TIME TO SLIDE APART TWO CIRCULAR WAFERS

Result to be derived

Two equal circular wafers of radius R are joined by a Newtonian liquid layer of viscosity η and constant thickness h. A constant force F parallel to the layer slides one wafer off the other. Starting from full overlap, they separate after

T = 8ηR³/(3hF).

1. Geometry and conventions

The lower wafer is the carrier and stays at rest. The upper wafer moves along the unit vector e, which is parallel to the layer. The distance between the two centres, measured along e, is x. Sliding starts at x = 0, where the discs coincide. It ends at x = 2R, where the discs touch at a single point and the overlap area vanishes. "Separation" means reaching x = 2R.

The height z runs from 0 at the carrier to h at the moving wafer. The speed of the moving wafer is v = dx/dt. The overlap area is A(x). The dimensionless displacement is u = x/(2R), so u runs from 0 to 1. The abbreviation s = √(1 − u²) is used throughout.

2. Premises

P1. Both wafers are rigid, flat, full discs. Frictionless guides keep them parallel, keep h constant and prevent rotation.
P2. At the start the liquid fills the whole gap between the discs. It sticks to both surfaces.
P3. The liquid is Newtonian and incompressible, and η is uniform and constant.
P4. The inertia of the liquid is neglected. The pressure in the gap is uniform.
P5. Within the overlap the flow depends on z alone. Liquid outside the overlap exerts no force along e on the moving wafer, and neither do the liquid's free surfaces.
P6. The inertia of the moving wafer is neglected. Section 8 removes this premise and bounds its effect.
P7. F is constant and points along e.

3. Shear stress in the gap

By P4 and P5 the liquid velocity w(z) along e obeys

η d²w/dz² = 0.

The solution is linear in z. The sticking conditions w(0) = 0 and w(h) = v fix both constants:

w(z) = vz/h.

The shear stress is η dw/dz = ηv/h, the same at every height and at every point of the overlap. The liquid therefore pulls the moving wafer back with the force

F_drag = ηvA(x)/h.

4. The overlap stays filled

The drag formula needs liquid in the whole overlap at every x. This follows from P2 and the linear profile.

Let p be a position vector in the plane, measured from the carrier's centre. The overlap at displacement x is the set of points with |p| ≤ R and |p − xe| ≤ R.

Auxiliary fact: such a point also satisfies |p − ce| ≤ R for every c between 0 and x. For x > 0,

p − ce = (1 − c/x) p + (c/x)(p − xe),

and the triangle inequality gives |p − ce| ≤ (1 − c/x)R + (c/x)R = R.

Now take a point p of the overlap at displacement x and at height z. Follow the linear flow backwards to an earlier displacement x′, with 0 ≤ x′ ≤ x. Since liquid at height z moves at the fraction z/h of the wafer speed, the earlier position is

p′ = p − (x − x′)(z/h) e.

Two distances decide whether p′ lay in the overlap of that moment:

• From the carrier's centre: p′ = p − c₁e with c₁ = (x − x′)z/h. This c₁ lies between 0 and x, so |p′| ≤ R.
• From the moving centre: p′ − x′e = p − c₂e with c₂ = x′ + (x − x′)z/h. This c₂ lies between x′ and x, so |p′ − x′e| ≤ R.

Hence p′ lay in the earlier overlap. The backward path stays inside the overlap down to x′ = 0, where the gap was full by P2. Every point of the present overlap therefore holds liquid that has followed the linear profile since the start.

5. Overlap area

The overlap of two equal discs is a lens. The perpendicular bisector of the line between the centres cuts it into two mirror-image halves. The half farther from the carrier's centre is the part of the carrier disc beyond the distance x/2 from that centre. At distance ξ from the centre the disc has the width 2√(R² − ξ²). Hence

A(x) = 2 ∫ from x/2 to R of 2√(R² − ξ²) dξ.

An antiderivative of √(R² − ξ²) is

½[ξ√(R² − ξ²) − R² arccos(ξ/R)].

It vanishes at ξ = R. Inserting the lower limit gives

A(x) = 2R² arccos(x/(2R)) − x√(R² − x²/4).

In terms of u,

A = 2R² a(u), with a(u) = arccos u − us.

Check of the ends: a(0) = π/2 gives A = πR², the full disc, and a(1) = 0 gives no overlap.

Check of the slope: differentiation gives

da/du = −1/s − s + u²/s = −2s.

With dx = 2R du this becomes dA/dx = −2Rs. The length 2Rs = 2√(R² − x²/4) is the chord joining the two corners of the lens. A displacement dx thus removes an area equal to this chord times dx. The slope is negative for 0 ≤ u < 1, so the sheared area decreases throughout the sliding.

6. Equation of motion and separation time

By P6 the driving force balances the drag:

F = (η/h) A(x) dx/dt.

For x < 2R the area is positive, so dx/dt is positive and x can serve as the integration variable:

dt = η A(x) dx/(hF).

Integration from full overlap to separation gives

T = (η/(hF)) ∫ from 0 to 2R of A(x) dx.

With x = 2Ru, dx = 2R du and A = 2R²a(u), the area integral becomes

∫ A dx = 4R³ ∫ from 0 to 1 of (arccos u − u√(1 − u²)) du.

The two parts are:

• Integration by parts gives ∫ arccos u du = u arccos u − √(1 − u²). Between 0 and 1 this yields 0 − (−1) = 1.
• The function −(1 − u²)^(3/2)/3 has the derivative u√(1 − u²). Between 0 and 1 it yields 1/3.

Therefore

∫ A dx = 4R³(1 − 1/3) = 8R³/3,

and

T = 8ηR³/(3hF).

The speed hF/(ηA) grows without bound as A tends to zero. The time stays finite because it is the integral of the bounded function A over a finite interval.

Units: ηR³/(hF) has the unit Pa·s·m³/(m·N) = Pa·s·m²/N = s.

7. Second route to the area integral

The factor 8/3 also follows without the lens formula. Cut both discs into thin strips parallel to e. Let y be the distance of a strip from the line of centres. Both discs have the same strip length there:

L(y) = 2√(R² − y²).

After a displacement x the two strips at this y overlap over the length L − x if x < L, and not at all if x ≥ L. The contribution of the strip to the area integral, per unit of y, is

∫ from 0 to L of (L − x) dx = L²/2.

Adding the strips gives

∫ A dx = ½ ∫ from −R to R of L(y)² dy = ∫ from −R to R of 2(R² − y²) dy = 4R³ − 4R³/3 = 8R³/3.

This agrees with section 6.

The strip argument uses the circle in the last line alone. For two equal plates of any convex outline, slid without rotation under the same premises,

T = (η/(2hF)) ∫ L(y)² dy.

Convexity ensures that each strip is a single segment. It also supports the filling argument of section 4: there p − ce is a weighted mean of two points of the outline's region, and a convex region contains such means. For a square of side 2R slid parallel to an edge, L = 2R over a width 2R, so the integral ½∫L² dy equals 4R³. The disc of diameter 2R needs 2/3 of the time of this square.

8. Inertia of the moving wafer

Now drop P6 and give the moving body the mass m, starting from rest. The liquid still follows P4, so the drag formula is unchanged:

m dv/dt = F − (η/h) A(x) v.

Separation is reached. Since A ≤ πR², the drag is at most bv, with b = πηR²/h. Then m dv/dt ≥ F − bv, and comparison with the solution of the equality gives v ≥ (F/b)(1 − exp(−bt/m)). The displacement therefore passes every finite value, including 2R.

Let T_m be the separation time and v_e the speed at that moment. Integrating the equation of motion over time, with v dt = dx in the drag term, gives

m v_e = F T_m − (η/h) ∫ A dx.

Hence

T_m = T + m v_e/F.

Inertia lengthens the process by the time in which F delivers the final momentum. The final speed is bounded by energy. The force does the work 2RF, and the drag removes a positive part of it, so

½ m v_e² < 2RF, or v_e < 2√(RF/m).

Insertion gives a bracket for the separation time:

T < T_m < T + 2√(mR/F).

P6 thus changes the separation time by less than 2√(mR/F), although the speed of the inertia-free model diverges at the end.

9. Course of the sliding

Integrating dt = ηA dx/(hF) to an intermediate u, with the antiderivatives of section 6, gives

t(u) = (4ηR³/(hF)) [u arccos u − s + 1 − (1 − s³)/3].

Division by T gives the elapsed fraction of the separation time:

t/T = 1 + (3/2) u arccos u − (3/2) s + ½ s³.

Check of the ends: u = 0 has s = 1 and gives 1 − 3/2 + 1/2 = 0. At u = 1 both s and arccos u vanish, and the fraction is 1.

At half the distance, x = R, one has u = 1/2, arccos u = π/3 and s = √3/2. The elapsed fraction is

t/T = 1 + π/4 − 9√3/16 = 0.811.

The first half of the path takes more than four fifths of the time. The second half is faster because the same force acts on a smaller sheared area.

The elapsed fraction t/T is plotted against the displacement u = x/(2R) for constant η, h and F, together with the straight line that would hold if the drag kept the full area πR² throughout. The two start with the same slope, but the curve for the shrinking overlap flattens towards separation. It ends at 1, where the straight line reaches 2.36.

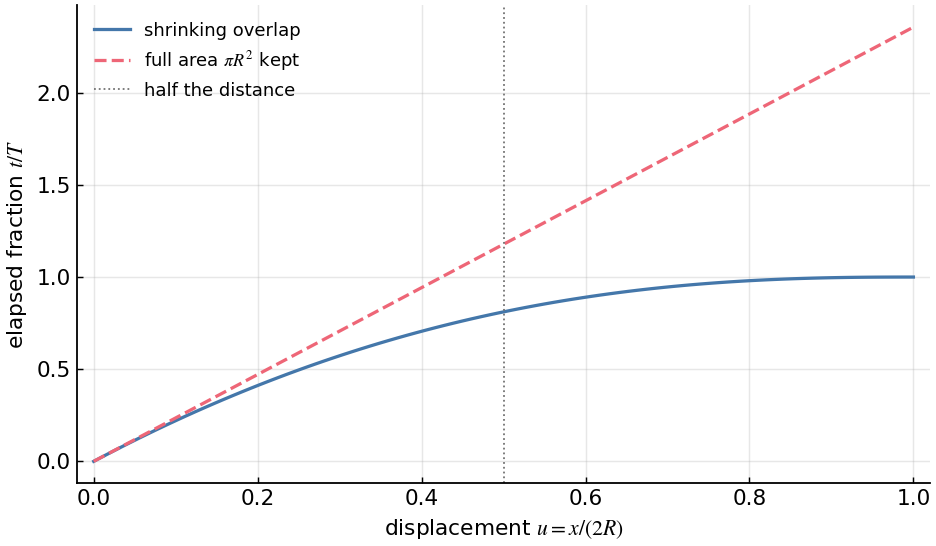

10. Consequences

Mean area. The average of A over the path is (8R³/3)/(2R) = 4R²/3. If the drag kept the full area πR² throughout, the time would be 2πηR³/(hF). The shrinking overlap reduces it by the factor

(8/3)/(2π) = 4/(3π) = 0.424.

Scaling with radius. At fixed η, h and F, doubling R multiplies T by 8. If F is instead raised in proportion to the wafer area, the initial shear stress σ₀ = F/(πR²) is fixed, and

T = 8ηR/(3πhσ₀).

Doubling R then doubles T.

Varying force and viscosity. Let F(t) be positive, and let η(t) be uniform in the layer but change with time. The force balance of section 6 still holds at each moment and gives (F/η) dt = A dx/h. Separation occurs when

∫ F(t)/η(t) dt = 8R³/(3h).

For constant η this fixes the impulse ∫F dt = 8ηR³/(3h), whatever the course of the force.

11. Numerical illustration: indium phosphide wafer on softened wax

An indium phosphide wafer of diameter 50 mm is bonded by wax to a carrier of the same diameter. The stack is held at a constant temperature at which the wax is soft. The wax is modelled as a Newtonian liquid with an assumed viscosity of 100 Pa·s. The layer is 10 µm thick, and the sliding force is 5 N. The moving wafer with its holder has an assumed mass of 5 g. The results are those of this model.

The radius is R = 25 mm. The separation time is

T = 8ηR³/(3hF) = 83.3 s.

The initial speed is hF/(πηR²) = 0.255 mm/s. The formulas of sections 5, 6 and 9 give the course of the sliding:

Displacement | Overlap, A/(πR²) | Elapsed time | Speed
x = R/2 = 12.5 mm | 0.685 | 41.3 s | 0.372 mm/s
x = R = 25 mm | 0.391 | 67.6 s | 0.651 mm/s
x = 3R/2 = 37.5 mm | 0.144 | 80.5 s | 1.76 mm/s

By section 8 the inertia of the moving body adds less than 2√(mR/F) = 0.0100 s, which is below one thousandth of T. Under the remaining premises the wafer leaves its carrier after 83.3 s.